# Electron disappearance time in an electronegative afterglow

## Statement

In the afterglow of an electronegative discharge whose negative ions are trapped at a nearly constant density $n_-\gg n_e$, the electron density $n_e$ obeys

$$\frac{dn_e}{dt}=-\nu_a n_e-\nu_L n_- , \tag{1}$$

where $\nu_a$ is the attachment frequency of the electrons and $\nu_L$ is the wall-loss frequency of the positive ions. Starting from $n_{e0}$, the electron density reaches zero at the finite time

$$t_*=\frac{1}{\nu_a}\ln\left(1+\frac{\nu_a n_{e0}}{\nu_L n_-}\right). \tag{2}$$

At $t_*$ the ion–ion stage begins, in which the plasma consists of positive and negative ions and both reach the wall.

Problems 1 and 2 prove (1) and (2). Problems 3 and 4 derive their consequences. Problems 5 and 6 examine the premises of constant ion density and of trapping. Problem 7 treats the ion–ion stage, and Problem 8 applies the results to a model of a pulsed Cl₂ etcher.

## Conventions and premises

The plasma is described by a global model: each species has one density, taken as uniform in a chamber of volume $V$ and wall area $A$. The power is switched off at $t=0$, and a subscript 0 marks a value at that instant. The initial electronegativity is $\alpha=n_{-0}/n_{e0}$. The flux of species $j$ to the wall is $\Gamma_j$, so that the wall removes $\Gamma_jA/V$ particles per unit volume and time. The elementary charge is $q$ and Boltzmann's constant is $k_B$.

1. **Quasineutrality.** The charged species are electrons, one kind of positive ion and one kind of negative ion. All are singly charged, and $n_+=n_e+n_-$.
2. **Volume reactions.** For $t>0$ there is no ionization, no detachment and no electron–ion recombination. Electrons attach with the constant frequency $\nu_a=K_an_g>0$, where $n_g$ is the gas density and $K_a$ the attachment rate coefficient. Ions recombine in pairs at the rate $K_rn_+n_-$ per unit volume, with constant $K_r$.
3. **Wall loss.** Positive ions are lost to the wall with a constant frequency $\nu_L>0$, so that $\Gamma_+A/V=\nu_Ln_+$. The wall emits no charged particles.
4. **Trapping.** No negative ion reaches the wall as long as $n_e>0$.
5. **Ion reservoir.** While electrons are present, $n_e\ll n_-$ and $n_-$ changes little, so that both ion densities are replaced by the constant $n_{-0}$ in the loss terms.

Premises 1 to 4 define the *full model*, and premises 1 to 5 the *reduced model*. Equations (1) and (2) belong to the reduced model, in which $n_-$ stands for $n_{-0}$.

## Problem 1. The electron balance

Show that in the full model the electron flux to the wall equals the positive-ion flux, and that

$$\frac{dn_e}{dt}=-\nu_an_e-\nu_Ln_+ . \tag{3}$$

Deduce (1).

**Solution.** Positive ions are lost to the wall and by recombination. Negative ions are created by attachment and, being trapped, are lost by recombination and not to the wall:

$$\frac{dn_+}{dt}=-\nu_Ln_+-K_rn_+n_-,\qquad \frac{dn_-}{dt}=\nu_an_e-K_rn_+n_- . \tag{4}$$

By quasineutrality, $dn_e/dt$ is the first of these derivatives minus the second. The recombination terms cancel in the difference, which leaves (3).

Counting the electrons directly gives a second form of the same balance,

$$\frac{dn_e}{dt}=-\nu_an_e-\frac{A}{V}\Gamma_e .$$

Comparison with (3) shows that $\Gamma_eA/V=\nu_Ln_+$, that is, $\Gamma_e=\Gamma_+$. One electron leaves with each positive ion, and the net current to the wall vanishes.

The wall term of (3) is $\nu_Ln_e+\nu_Ln_-$, and its first part is the fraction $n_e/n_-$ of its second. Premise 5 drops the first part and holds the second constant, which gives (1).

The wall-loss frequency per electron is $\nu_Ln_+/n_e=\nu_L(1+n_-/n_e)$. In the reduced model, where $n_-$ is constant, it rises as the electrons are depleted.

## Problem 2. The disappearance time

Define the density $n_s=\nu_Ln_-/\nu_a$. Show that the solution of (1) vanishes at the time (2), that it can be written

$$n_e(t)=n_s\left[e^{\nu_a(t_*-t)}-1\right],\qquad 0\le t\le t_*, \tag{5}$$

and that it reaches zero with a nonzero slope.

**Solution.** In terms of $n_s$, equation (1) reads

$$\frac{d}{dt}(n_e+n_s)=-\nu_a(n_e+n_s).$$

The sum $n_e+n_s$ therefore decays exponentially, and

$$n_e(t)=(n_{e0}+n_s)\,e^{-\nu_at}-n_s . \tag{6}$$

The right side decreases monotonically from $n_{e0}$ toward the negative value $-n_s$, so it has a single zero. At that zero

$$e^{\nu_at_*}=1+\frac{n_{e0}}{n_s}=1+\frac{\nu_an_{e0}}{\nu_Ln_-},$$

and the logarithm of this relation is (2). Substituting $n_{e0}+n_s=n_se^{\nu_at_*}$ in (6) gives (5).

At $n_e=0$, equation (1) gives the slope $-\nu_Ln_-$. To first order in $t_*-t$ the final decay is linear,

$$n_e\simeq\nu_Ln_-\,(t_*-t).$$

The finite time comes from the wall term, which keeps its value as $n_e\to0$. A loss proportional to $n_e$ with a constant coefficient would give an exponential, which has no zero. Premise 4 ceases to apply at $t_*$, so (6) does not describe later times.

## Problem 3. Time scales and sensitivity

Define

$$t_w=\frac{n_{e0}}{\nu_Ln_-}=\frac{1}{\alpha\nu_L},\qquad x=\nu_at_w=\frac{\nu_a}{\alpha\nu_L}. \tag{7}$$

(a) Show that

$$t_*=t_w\,\frac{\ln(1+x)}{x},\qquad \frac{1}{\nu_a+\alpha\nu_L}<t_*<t_w , \tag{8}$$

and find the limits for small and large $x$.

(b) Show that $t_*$ decreases when any one of $\nu_a$, $\nu_L$ and $\alpha$ increases.

(c) Let the two frequencies in (1) vary in time, each between a positive lower bound and an upper bound. Show that the disappearance time lies between the values of (2) for the two upper bounds and for the two lower bounds.

**Solution.** (a) The argument of the logarithm in (2) is $1+x$, and $1/\nu_a=t_w/x$. This gives the equality in (8). The logarithm is the integral of $1/(1+u)$ from $u=0$ to $u=x$, and inside this interval the integrand lies between $1/(1+x)$ and 1. Hence

$$\frac{x}{1+x}<\ln(1+x)<x . \tag{9}$$

Multiplication by $t_w/x$ gives the two bounds, since $t_w/(1+x)=1/(\nu_a+\alpha\nu_L)$.

For $x\ll1$ the series of the logarithm gives

$$t_*=t_w\left(1-\frac{x}{2}+\frac{x^2}{3}-\dots\right).$$

Thus $t_w$ is the time in which the wall flux would remove all the electrons without attachment. It is shorter than the ion loss time $1/\nu_L$ by the factor $\alpha$.

For $x\gg1$, writing $\ln(1+x)=\ln x+\ln(1+1/x)$ gives

$$t_*\simeq\frac{1}{\nu_a}\ln\frac{\nu_a}{\alpha\nu_L}.$$

This diverges as $\nu_L\to0$ at fixed $\nu_a$ and $\alpha$. Attachment without wall loss does not remove the electrons in a finite time.

(b) From (2), $\ln t_*=-\ln\nu_a+\ln\ln(1+x)$. Define

$$\sigma=\frac{d\ln\ln(1+x)}{d\ln x}=\frac{x}{(1+x)\ln(1+x)} .$$

Since $x$ is proportional to $\nu_a$ and inversely proportional to $\alpha\nu_L$,

$$\frac{\partial\ln t_*}{\partial\ln\nu_a}=-(1-\sigma),\qquad \frac{\partial\ln t_*}{\partial\ln\nu_L}=\frac{\partial\ln t_*}{\partial\ln\alpha}=-\sigma . \tag{10}$$

By (9), $0<\sigma<1$, so all three derivatives are negative. Multiplying both frequencies by a common factor leaves $x$ unchanged and divides $t_*$ by that factor.

(c) The right side of (1) is negative while $n_e\ge0$, so $n_e$ decreases strictly and can serve as the variable of integration. The disappearance time is

$$\int_0^{n_{e0}}\frac{dn_e}{\nu_an_e+\nu_Ln_-},$$

where the frequencies are taken at the instant at which the density has the value $n_e$. For constant frequencies this integral equals (2). Replacing both frequencies by their upper bounds cannot increase the integrand, and replacing them by their lower bounds cannot decrease it. The stated bounds follow, and the time remains finite.

## Problem 4. Where the electrons go

Show that the fractions of the initial electrons that are lost to the wall and by attachment are

$$f_w=\frac{\ln(1+x)}{x},\qquad f_a=1-f_w . \tag{11}$$

Show also that, for $x>1$, the wall loss overtakes the attachment loss at

$$t_c=t_*-\frac{\ln2}{\nu_a}. \tag{12}$$

**Solution.** The wall removes electrons at the constant rate $\nu_Ln_-$ per unit volume for the time $t_*$. The number removed per unit volume is $\nu_Ln_-t_*=n_{e0}t_*/t_w$. Division by $n_{e0}$ and use of (8) give $f_w$.

The number attached per unit volume follows from (5):

$$\nu_a\int_0^{t_*}n_e\,dt=n_s\left(e^{\nu_at_*}-1\right)-\nu_an_st_*=n_{e0}-\nu_Ln_-t_* .$$

This is $n_{e0}(1-f_w)$, so the two channels together account for all the electrons. Attachment adds the fraction $f_a/\alpha$ to the negative-ion density.

The two loss rates $\nu_an_e$ and $\nu_Ln_-$ are equal when $n_e=n_s$. Since $n_{e0}=xn_s$, this happens after switch-off if $x>1$. Setting $n_e=n_s$ in (5) gives $e^{\nu_a(t_*-t_c)}=2$, which is (12). For $x<1$ the wall loss is the larger of the two from the start.

## Problem 5. Bounds in the full model

Drop premise 5. Define $\nu_r=K_rn_{+0}$ and

$$\theta(\lambda)=\frac{1}{\nu_a-\lambda}\ln\left[1+\frac{\nu_a-\lambda}{(1+\alpha)\nu_L}\right], \tag{13}$$

with the limiting value $1/[(1+\alpha)\nu_L]$ at $\lambda=\nu_a$.

(a) Show that, if $\nu_r<\nu_a+\alpha\nu_L$, the electrons of the full model vanish at a finite time $t_f$ with

$$\theta(\nu_L)\le t_f\le\theta(\nu_L+\nu_r). \tag{14}$$

(b) Show that both bounds tend to $t_*$ as $\alpha\to\infty$ at fixed $x$ and fixed $\nu_r/\nu_L$, and find the correction of order $1/\alpha$.

(c) Show that, up to $t_f$,

$$e^{-\nu_rt}\le\frac{n_-}{n_{-0}}\le1+\frac1\alpha . \tag{15}$$

**Solution.** (a) Multiplying (3) by $e^{\nu_at}$ and integrating gives

$$n_e(t)\,e^{\nu_at}=n_{e0}-\nu_L\int_0^te^{\nu_at'}n_+(t')\,dt' . \tag{16}$$

By (4), $n_+$ decreases. While $n_e\ge0$, therefore, $0\le n_-\le n_+\le n_{+0}$. The logarithmic decay rate of $n_+$, which is $\nu_L+K_rn_-$, then lies between $\nu_L$ and $\nu_L+\nu_r$, so that

$$n_{+0}\,e^{-(\nu_L+\nu_r)t}\le n_+(t)\le n_{+0}\,e^{-\nu_Lt}.$$

Insert the trial density $n_{+0}e^{-\lambda t}$ in (16), with $n_{+0}=(1+\alpha)n_{e0}$. The right side becomes

$$G_\lambda(t)=n_{e0}\left[1-(1+\alpha)\nu_L\,\frac{e^{(\nu_a-\lambda)t}-1}{\nu_a-\lambda}\right].$$

This function decreases with $t$. It vanishes at $t=\theta(\lambda)$, provided that the argument of the logarithm in (13) is positive. For $\lambda=\nu_L+\nu_r$ that argument is

$$\frac{\nu_a+\alpha\nu_L-\nu_r}{(1+\alpha)\nu_L},$$

which is positive under the stated condition. For $\lambda=\nu_L$ the term $-\nu_r$ is absent, and the argument is positive as well.

The bounds on $n_+$ turn (16) into

$$G_{\nu_L+\nu_r}(t)\le n_e(t)\,e^{\nu_at}+\left[G_{\nu_L+\nu_r}(t)-G_{\nu_L}(t)\right]$$

on one side, and into $n_e(t)e^{\nu_at}\le G_{\nu_L+\nu_r}(t)$ on the other. Together they read

$$G_{\nu_L}(t)\le n_e(t)\,e^{\nu_at}\le G_{\nu_L+\nu_r}(t).$$

The left inequality keeps $n_e$ positive before $\theta(\nu_L)$. The right inequality prevents it from staying positive beyond $\theta(\nu_L+\nu_r)$. This proves (14). Without recombination the bounds coincide, and $t_f=\theta(\nu_L)$ for any $\alpha$. The finite disappearance time thus does not depend on premise 5.

(b) Put $\lambda=\rho\nu_L$, so that $\rho=1$ for the lower bound and $\rho=1+\nu_r/\nu_L$ for the upper bound. With $\nu_a=x\alpha\nu_L$, equation (13) becomes

$$\frac{\theta}{t_w}=\frac{1}{x-\rho/\alpha}\ln\left(1+\frac{x-\rho/\alpha}{1+1/\alpha}\right).$$

To first order in $1/\alpha$ the prefactor is $(1/x)[1+\rho/(\alpha x)]$, and the logarithm is $\ln(1+x)-(x+\rho)/[\alpha(1+x)]$. Multiplying these and dividing by $t_*/t_w=\ln(1+x)/x$ gives

$$\frac{\theta}{t_*}=1+\frac1\alpha\left[\frac{\rho}{x}-\frac{x+\rho}{(1+x)\ln(1+x)}\right]+O(\alpha^{-2}).$$

In this limit (2) is the leading term of $t_f$, with a relative error of order $1/\alpha$.

(c) The upper bound follows from $n_-\le n_{+0}=n_{-0}(1+1/\alpha)$. For the lower bound, the second equation of (4) gives $dn_-/dt\ge-K_rn_+n_-\ge-\nu_rn_-$, which integrates to $n_-\ge n_{-0}e^{-\nu_rt}$.

Since $n_e\le n_{e0}$, it also follows that $n_e/n_-\le e^{\nu_rt}/\alpha$. Premise 5 is therefore a consequence of the full model when $\alpha\gg1$ and $\nu_rt_f\ll1$.

## Problem 6. The barrier that traps the negative ions

Add the following premises to the reduced model. The electrons and negative ions, of masses $m_e$ and $m_-$, are Maxwellian at constant temperatures with $\gamma=T_e/T_->1$. The plasma lies at a potential $\Phi\ge0$ above the wall, and the wall absorbs each particle that surmounts this barrier. For $j=e$ and $j=-$ define the mean speed and the free-escape time

$$\bar v_j=\sqrt{\frac{8k_BT_j}{\pi m_j}},\qquad \tau_j=\frac{4V}{A\bar v_j}.$$

(a) Show that the barrier is

$$\Phi=\frac{k_BT_e}{q}\ln\frac{n_e}{n_c},\qquad n_c=\nu_L\tau_en_- . \tag{17}$$

(b) Choose a tolerance $\delta$ with $\delta\nu_L\tau_-<1$, and put $g=(\delta\nu_L\tau_-)^{-1/\gamma}$. Suppose that $gn_c<n_{e0}$. Show that the negative-ion flux over the barrier (17) stays below $\delta\,\Gamma_+$ until a time $t_\delta$ given by

$$t_*-t_\delta=\frac{1}{\nu_a}\ln\left(1+g\nu_a\tau_e\right)<g\tau_e . \tag{18}$$

**Solution.** (a) A negative particle surmounts the barrier if its velocity $v$ toward the wall exceeds $v_j=\sqrt{2q\Phi/m_j}$. Its flux is

$$\Gamma_j=n_j\sqrt{\frac{m_j}{2\pi k_BT_j}}\int_{v_j}^{\infty}v\,e^{-m_jv^2/2k_BT_j}\,dv=\frac{n_j\bar v_j}{4}\,e^{-q\Phi/k_BT_j}.$$

The corresponding loss per unit volume is $(n_j/\tau_j)\,e^{-q\Phi/k_BT_j}$. The condition $\Gamma_e=\Gamma_+$ of Problem 1 then reads

$$\frac{n_e}{\tau_e}\,e^{-q\Phi/k_BT_e}=\nu_Ln_- ,$$

and solving for $\Phi$ gives (17). This barrier falls as the electrons are depleted. Through $\Gamma_e=\Gamma_+$ it rests on premise 4, which part (b) tests.

(b) By (17), $e^{-q\Phi/k_BT_-}=(n_c/n_e)^\gamma$. The ratio of the negative-ion flux to the positive-ion flux is therefore

$$\frac{\Gamma_-}{\Gamma_+}=\frac{1}{\nu_L\tau_-}\left(\frac{n_c}{n_e}\right)^{\gamma}.$$

This ratio grows as $n_e$ falls, and it equals $\delta$ at $n_e=gn_c$. Because $g>1$, the barrier is still positive at that density. Because $gn_c<n_{e0}$, that density is reached after switch-off.

Setting $n_e=gn_c$ in (5), with $n_c/n_s=\nu_a\tau_e$, gives the equality in (18). The inequality follows from (9).

The solution (5) thus satisfies premise 4 to the tolerance $\delta$ up to a final interval shorter than $g\tau_e$. If $g\tau_e\ll t_*$, this interval is a small fraction of $t_*$.

## Problem 7. The ion–ion stage

Keep premises 1 to 3 for $t>t_*$. Put $s=t-t_*$, let $n_*$ be the ion density at $t_*$, and define $b=K_rn_*/\nu_L$. In the reduced model $n_*=n_{-0}$.

(a) Show that the two ion fluxes are equal and that the common ion density is

$$n(s)=\frac{n_*\,e^{-\nu_Ls}}{1+b\left(1-e^{-\nu_Ls}\right)}. \tag{19}$$

(b) Show that the number of negative ions delivered per unit wall area up to the time $s$ is

$$\Psi(s)=\frac{V}{A}\,\frac{n_*}{b}\ln\left[1+b\left(1-e^{-\nu_Ls}\right)\right]. \tag{20}$$

(c) The power is pulsed at the frequency $f$ and is on for the fraction $D$ of each period. Show that, for a given $\alpha$ at switch-off, an ion–ion stage occurs if

$$f<f_{\max}=\frac{1-D}{t_*}. \tag{21}$$

**Solution.** (a) By premises 2 and 3 there is no source of electrons, so $n_e$ stays zero. Quasineutrality then gives $n_+=n_-=n$. Recombination removes both kinds of ion at the same rate, so their wall losses must be equal too:

$$\Gamma_-=\Gamma_+=\nu_Ln\,\frac{V}{A}.$$

The negative ions have taken over the flux that the electrons carried before $t_*$. The density obeys $dn/ds=-\nu_Ln-K_rn^2$. Its reciprocal $y=1/n$ obeys the linear equation $dy/ds=\nu_Ly+K_r$, whose solution with $y(0)=1/n_*$ is

$$y=\frac{(1+b)\,e^{\nu_Ls}-b}{n_*}.$$

Inverting this gives (19).

(b) The derivative of the denominator of (19) is $b\nu_Le^{-\nu_Ls}$. Hence $\nu_Ln$ is $n_*/b$ times the logarithmic derivative of that denominator. Integrating $\Gamma_-=\nu_LnV/A$ from 0 to $s$ gives (20). For $b\to0$ it reduces to $(V/A)\,n_*(1-e^{-\nu_Ls})$.

(c) Each off phase lasts $t_{\rm off}=(1-D)/f$. It contains an ion–ion stage if $t_{\rm off}>t_*$, which is (21). The stage then lasts $t_{\rm off}-t_*$.

## Problem 8. A pulsed Cl₂ etcher

An etcher runs in Cl₂ at $p=$ 10 mTorr. It is pulsed at $f=$ 5 kHz with the duty fraction $D=$ 0.5, and at switch-off $\alpha=$ 10. Model the gas as ideal, undissociated Cl₂, and the negative ion as Cl⁻ of mass 35 amu, formed by $\mathrm{e}+\mathrm{Cl_2}\to\mathrm{Cl^-}+\mathrm{Cl}$. The chamber is a cylinder of radius $R$ and height $L$.

All values in the following table are assumed parameters. The results are those of this model and are not measured properties of chlorine.

| Assumed parameter | Value |
|---|---|
| Gas and negative-ion temperature, $T_g=T_-$ | 500 K |
| Afterglow electron temperature, $k_BT_e$ | 0.5 eV |
| Attachment rate coefficient, $K_a$ | 2 × 10⁻¹⁶ m³/s |
| Recombination rate coefficient, $K_r$ | 5 × 10⁻¹⁴ m³/s |
| Positive-ion wall-loss frequency, $\nu_L$ | 2000 s⁻¹ |
| Initial electron density, $n_{e0}$ | 2 × 10¹⁵ m⁻³ |
| Chamber radius, $R$ | 15 cm |
| Chamber height, $L$ | 10 cm |

(a) Find the disappearance time and the shares of the two loss channels.

(b) Bound the error caused by premise 5.

(c) Follow the barrier in time and test the trapping with the tolerance $\delta=$ 0.01.

(d) Find the duration of the ion–ion stage and the number of negative ions delivered per unit wall area in each pulse.

**Solution.** (a) The gas density is $n_g=p/(k_BT_g)=$ 1.93 × 10²⁰ m⁻³, so that $\nu_a=K_an_g=$ 3.86 × 10⁴ s⁻¹. The negative-ion density is $n_-=\alpha n_{e0}=$ 2.00 × 10¹⁶ m⁻³. Equation (7) gives $t_w=$ 50 μs and $x=$ 1.93. By (2), the electrons vanish at

$t_*=\ln(1+x)/\nu_a=$ **27.8 μs**.

Attachment without wall loss would have left the fraction $e^{-\nu_at_*}=1/(1+x)=$ 0.341 of the electrons at this time.

Compared with either loss channel alone, the two together deplete the electrons faster, as the plot of $n_e/n_{e0}$ against $t/t_w$ shows for the reduced model with $x=$ 1.93 and $t_w=$ 50 μs. Attachment alone gives an exponential that never reaches zero, and wall loss alone gives a straight line that reaches zero at $t_w$. With both channels the density follows (6) and vanishes at $t_*/t_w=$ 0.557, where its slope is that of the wall loss alone.

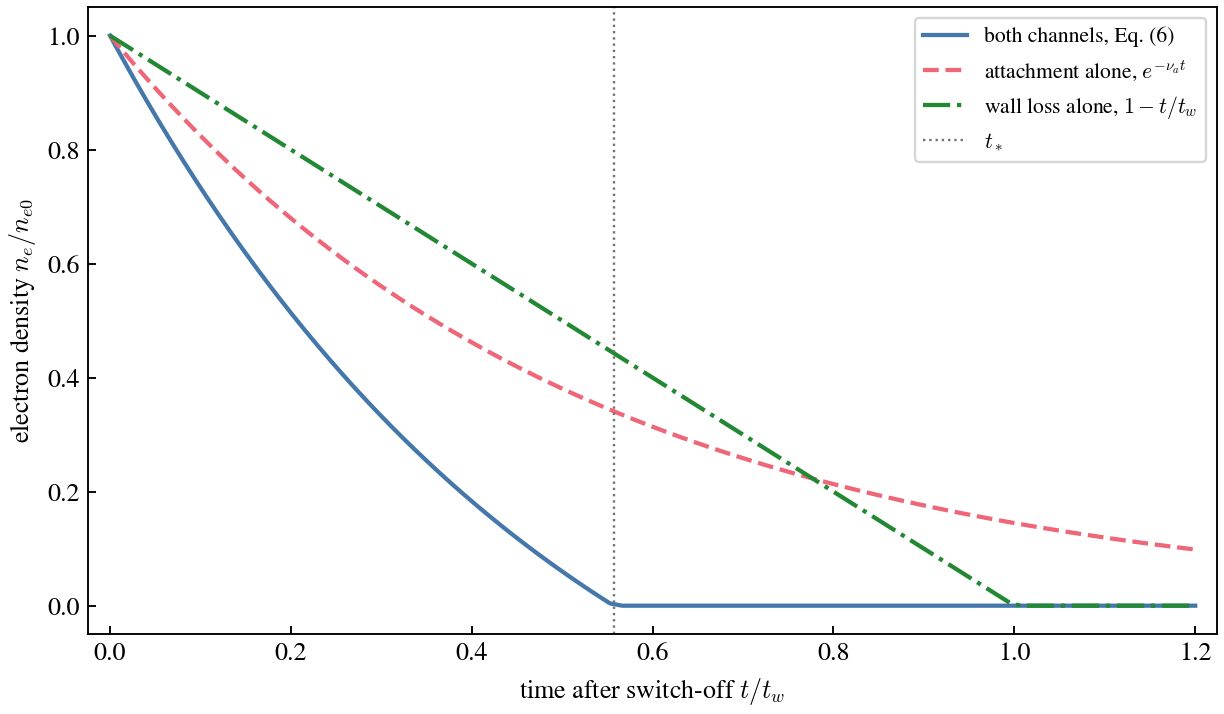

By (11), the wall takes 55.7 percent of the electrons and attachment takes 44.3 percent. Since $x>1$, attachment is the faster channel at first. By (12), the wall loss overtakes it at $t_c=$ 9.90 μs.

The logarithmic derivatives (10) are $-\sigma=$ −0.613 with respect to $\nu_L$ or $\alpha$, and $-(1-\sigma)=$ −0.387 with respect to $\nu_a$.

(b) The initial positive-ion density is $n_{+0}=(1+\alpha)n_{e0}=$ 2.20 × 10¹⁶ m⁻³, which gives $\nu_r=$ 1100 s⁻¹. This is less than $\nu_a+\alpha\nu_L=$ 5.86 × 10⁴ s⁻¹, so (14) applies. It places the disappearance time $t_f$ of the full model between 26.8 μs and 27.1 μs.

Equation (2) therefore exceeds $t_f$ by between 2.9 and 4.0 percent. By (15), the ratio $n_-/n_{-0}$ stays between 0.971 and 1.10 while electrons are present.

(c) For the cylinder, $V/A=RL/[2(R+L)]=$ 3 cm. The free-escape times are $\tau_e=$ 0.254 μs and $\tau_-=$ 218 μs, and the temperature ratio is $\gamma=$ 11.6. The density in (17) is $n_c=$ 1.01 × 10¹³ m⁻³. Equations (6) and (17) give the following history.

| $t/t_*$ | $t$ (μs) | $n_e/n_{e0}$ | $n_-/n_e$ | $\Phi$ (V) |
|---|---|---|---|---|
| 0 | 0 | 1 | 10 | 2.64 |
| 1/4 | 6.96 | 0.642 | 15.6 | 2.42 |
| 1/2 | 13.9 | 0.369 | 27.1 | 2.14 |
| 3/4 | 20.9 | 0.160 | 62.6 | 1.72 |
| 9/10 | 25.1 | 0.0588 | 170 | 1.23 |

With the chosen tolerance, $\delta\nu_L\tau_-=$ 0.00436 and $g=$ 1.60. Then $gn_c/n_{e0}=$ 0.00810, so both conditions of Problem 6(b) hold.

By (18), the negative-ion flux stays below $\delta\,\Gamma_+$ until 0.402 μs before $t_*$. The final interval in which trapping fails at this tolerance is 1.4 percent of $t_*$.

(d) The off phase lasts $t_{\rm off}=$ 100 μs, which is longer than $t_*$. By (21), an ion–ion stage occurs at this duty fraction and this $\alpha$ for pulse frequencies below $f_{\max}=$ 18.0 kHz.

If $\nu_a$ and $\nu_L$ each vary in time between half and twice their assumed values, Problem 3 places the disappearance time of the reduced model between 13.9 μs and 55.7 μs. The upper end is still shorter than $t_{\rm off}$, so the ion–ion stage is reached throughout this range.

With the assumed values, $n_*=n_{-0}$ gives $b=$ 0.500. The negative-ion flux starts at $\nu_Ln_*V/A=$ 1.20 × 10¹⁸ m⁻² s⁻¹. By (19), the ion density falls to 0.811 of $n_*$ by the end of the off phase.

In the model etcher the electrons thus vanish 27.8 μs after switch-off. The ion–ion stage fills the remaining 72.2 μs of the off phase and, by (20), delivers 7.80 × 10¹³ negative ions per square metre of wall in each pulse.